Question

What fraction of the dose reaches the bottom interface in a dipole drive-in anneal?

I am modelling threshold tuning in which a thin MgO cap sits on an HfSiO gate dielectric and an anneal drives Mg down to the interface below. I treat the cap as a thin source, the top of the film as reflecting and the bottom interface as a perfect sink. How do I get the captured fraction of the dose from the film thickness L, the diffusivity D and the anneal time t? I would like to see every step, including how to handle short anneals and how strongly the result depends on thickness and temperature.

Answer

The captured fraction depends on the single variable τ = Dt/L²:

F = 1 − (4/π) Σ [(−1)ⁿ/(2n+1)] exp[−(2n+1)²π²τ/4], n = 0, 1, 2, …  (1)

The plan is to solve the diffusion equation in the film, count the atoms still inside, and subtract them from the dose.

Premises

(a) The film is laterally uniform and fills 0 ≤ x ≤ L, with x measured downward from the top. Its thickness is constant. The number of mobile dopant atoms per volume is c(x,t).

(b) The flux, positive downward, follows Fick's law J = −D ∂c/∂x. D is independent of position, time and concentration. There is no drift, trapping or reaction inside the film.

(c) The top reflects: J(0,t) = 0, so ∂c/∂x = 0 at x = 0.

(d) The bottom is a perfect sink: c(L,t) = 0, and atoms that arrive there stay captured.

(e) At t = 0 the whole dose Q, in atoms per area, is mobile and lies in a sheet at depth x₀, so that c(x,0) = Q δ(x − x₀). The source is not replenished. We let x₀ → 0 from inside the film, which keeps the full weight of the delta function in the film.

These five premises are the range of validity of (1). Conservation of atoms, ∂c/∂t = −∂J/∂x, combined with (b) gives

∂c/∂t = D ∂²c/∂x².  (2)

Step 1. Express the captured dose through what remains

Let M(t) be the integral of c over the film, and let N(t) be the captured dose, the time integral of J(L,t). Integrating the conservation law over x and using (c),

dM/dt = J(0,t) − J(L,t) = −dN/dt.

So M + N is constant. It starts at Q, and therefore

F = N/Q = 1 − M/Q.  (3)

Step 2. Find the modes of the film

Look for functions X(x) with X″ = −λX, X′(0) = 0 and X(L) = 0. Multiply the equation by X and integrate by parts over the film. The boundary terms vanish, leaving λ∫X² dx = ∫X′² dx. The right side is positive, since a constant X that vanishes at L is zero everywhere. We can therefore write λ = k² with k > 0.

The general solution is A cos kx + B sin kx. The condition at the top sets B = 0, and the condition at the bottom requires cos kL = 0. Thus

Xₙ = cos kₙx, with kₙ = (2n+1)π/(2L).  (4)

The product of two modes is half the sum of cos[(n−m)πx/L] and cos[(n+m+1)πx/L]. Over the film the second cosine integrates to zero, and so does the first unless n = m. Hence

∫₀ᴸ XₙXₘ dx = L/2 for n = m, and 0 otherwise.  (5)

This is a regular Sturm–Liouville problem, so by the Sturm–Liouville theorem the modes form a complete set for square-integrable functions on the film.

Step 3. Follow each mode in time

For t > 0 write c = Σ aₙ(t) cos kₙx. By (5),

aₙ = (2/L) ∫₀ᴸ c cos kₙx dx.

Differentiate with respect to time, insert (2) and integrate by parts twice:

daₙ/dt = (2D/L) [(∂c/∂x) cos kₙx + kₙc sin kₙx]₀ᴸ − Dkₙ²aₙ.

At the top, ∂c/∂x and the sine vanish. At the bottom, c and the cosine vanish. The bracket is zero, so aₙ decays as exp(−Dkₙ²t). Premise (e) gives the starting value aₙ(0) = (2Q/L) cos kₙx₀.

At any t > 0 the factors exp(−Dkₙ²t) make the series and its differentiated forms converge uniformly in x and x₀. We may therefore take x₀ → 0, differentiate and integrate term by term. In that limit every mode starts with the same amplitude 2Q/L:

c(x,t) = (2Q/L) Σ cos(kₙx) exp(−Dkₙ²t).  (6)

Step 4. Count the atoms

The integral of one mode over the film is

∫₀ᴸ cos kₙx dx = sin(kₙL)/kₙ = (−1)ⁿ 2L/[(2n+1)π].

The alternating sign is the value of sin kₙL. Multiplying by the amplitude 2Q/L produces the factor 4/π, and Dkₙ²t equals (2n+1)²π²τ/4. So

M/Q = (4/π) Σ [(−1)ⁿ/(2n+1)] exp[−(2n+1)²π²τ/4].

Inserting this in (3) gives (1).

At τ = 0 the sum is the Leibniz series 1 − 1/3 + 1/5 − … = π/4, so F = 0. The exponentials are bounded and monotonic in n, so Abel's test gives uniform convergence for τ ≥ 0, and F approaches this value continuously. As τ → ∞ every term decays and F → 1.

The terms alternate in sign and decrease in size. By the alternating-series theorem, the error of a truncated sum has the sign of the first omitted term and is smaller than that term. Keeping n = 0 gives

F₁ = 1 − (4/π) exp(−π²τ/4), with 0 < F − F₁ < [4/(3π)] exp(−9π²τ/4).  (7)

Step 5. A form for short anneals

For small τ the exponentials in (1) fall slowly with n. A second form follows from placing image sources of alternating sign at x = 2mL, with m running over all integers:

c(x,t) = [Q/√(πDt)] Σ (−1)ᵐ exp[−(x − 2mL)²/(4Dt)].  (8)

Each Gaussian solves (2). Replacing m by −m shows that the sum is even about x = 0, which satisfies (c). Replacing m by 1 − m shows that it is odd about x = L, which satisfies (d). As t → 0, the m = 0 term puts the dose Q just inside the top, and the other terms vanish in the film. So (8) has the same starting amplitudes as (6), and by Step 3 it is the same function.

Now evaluate −D ∂c/∂x at x = L. The terms m = −j and m = j + 1 contribute equally, for j = 0, 1, 2, …, so

J(L,t) = [QL/√(πDt³)] Σ (−1)ʲ (2j+1) exp[−(2j+1)²L²/(4Dt)].  (9)

Let erfc z be 2/√π times the integral of exp(−y²) from z to infinity. For a length a > 0, the function erfc[a/(2√(Dt))] starts from zero at t = 0, and its time derivative is [a/(2√(πDt³))] exp[−a²/(4Dt)]. Taking a = (2j+1)L, we can integrate (9) over time term by term:

F = 2 Σ (−1)ʲ erfc[(2j+1)/(2√τ)].  (10)

This series also alternates with decreasing terms. Its first term, 2 erfc[1/(2√τ)], exceeds F by less than 2 erfc[3/(2√τ)].

Step 6. Anneal time and sensitivity

Differentiating (1) gives

dF/dτ = π Σ (−1)ⁿ (2n+1) exp[−(2n+1)²π²τ/4].  (11)

For τ ≥ 1, each term of (11) is at most 3 exp(−2π²) times the previous one in size. For τ ≤ 1, each term of (9) is at most 3 exp(−2) times the previous one. Both factors are below 1, so in each range the sum has the positive sign of its first term. F therefore rises strictly with τ, and each target fraction F* between 0 and 1 is reached at a single value of τ. At fixed D and fixed target, the anneal time scales as L².

Solving F₁ = F* gives

t₁ = [4L²/(π²D)] ln[4/(π(1 − F*))].  (12)

Since F > F₁, an anneal of this length reaches at least the target.

For the temperature dependence, add the premise of an isothermal anneal at temperature T with D = D₀ exp[−E/(kT)]. Here D₀ and the activation energy E are constants, and k without an index is Boltzmann's constant. Then ln τ = ln(D₀t/L²) − E/(kT). Defining s = (τ/F) dF/dτ, the chain rule gives, to first order in small changes,

δF/F = s [δt/t − 2 δL/L + (E/(kT)) δT/T].  (13)

To turn the captured dose into a voltage, add the premise that each captured atom creates the same effective dipole moment p normal to the interface, with screening included in p. The layer is equivalent to two sheets of charge density ±σ a distance d apart, with σd = Np. By Gauss's law in SI units, the field between them is σ/ε₀, where ε₀ is the vacuum permittivity. The potential step has the magnitude

ΔV = Np/ε₀ = (Qp/ε₀) F.  (14)

At fixed Q and p, its relative changes are those of (13).

Numerical illustration: Mg from MgO through HfSiO

Take a model film of thickness L = 2 nm standing for the HfSiO, annealed at 1300 K for 5 s. Assume that the MgO cap supplies Q = 4.0 × 10¹⁴ Mg atoms per cm². Assume also D₀ = 0.001 cm²/s, E = 3 eV and p = 0.5 debye. The results rest on these assumed values and belong to the model, not to the real material.

The diffusivity is D = 2.34 × 10⁻¹⁵ cm²/s. This gives L²/D = 17.1 s and τ = 0.2929. Series (1) reads

F = 1 − 0.61815 + 0.00064 − … = 0.38249,

and the first omitted term has size 3.6 × 10⁻⁹. The image series (10) gives the same value:

F = 0.38266 − 0.00018 + … = 0.38249.

The interface thus captures N = 1.53 × 10¹⁴ atoms per cm². By (14) the potential step is 0.288 V, out of 0.753 V for complete capture. By (12), an anneal of 17.6 s at the same temperature captures at least 90% of the dose.

At the 5 s operating point, s = 1.16 and E/(kT) = 26.8. To first order, by (13), a film thicker by 0.1 nm lowers the captured dose and the potential step by 12%, and an anneal hotter by 10 K raises both by 24%.

The anneal temperature is varied in the plot, which shows the captured fraction (1) for films 1, 2 and 3 nm thick, with t = 5 s and the assumed D₀ and E held fixed. Each curve climbs from almost no capture to almost complete capture, and a thicker film needs a hotter anneal to reach the 90% target. At 1300 K the 2 nm film lies on the steep part of its curve, at F = 0.38, so small changes in temperature matter there.

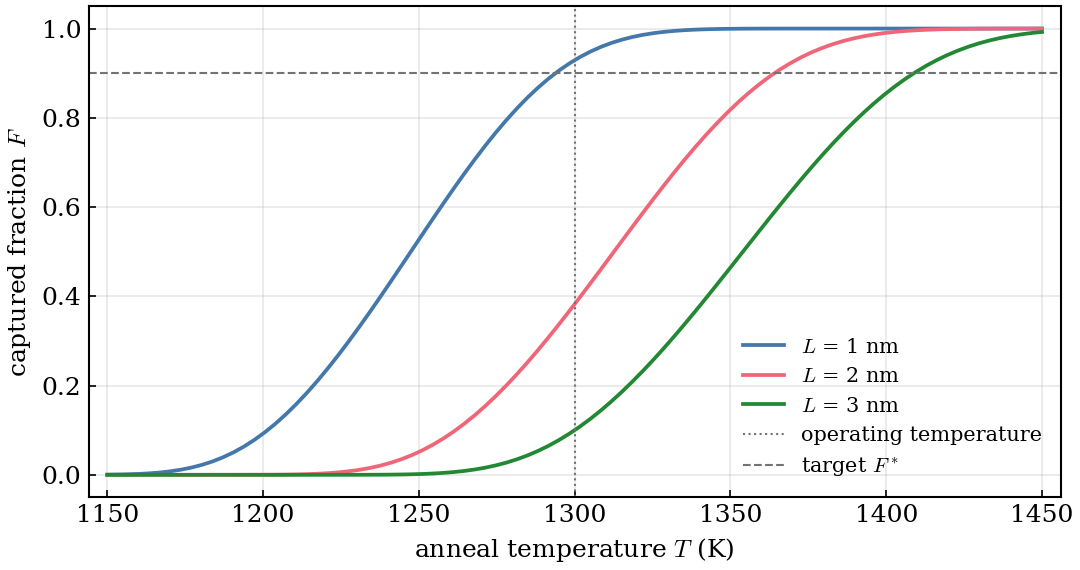

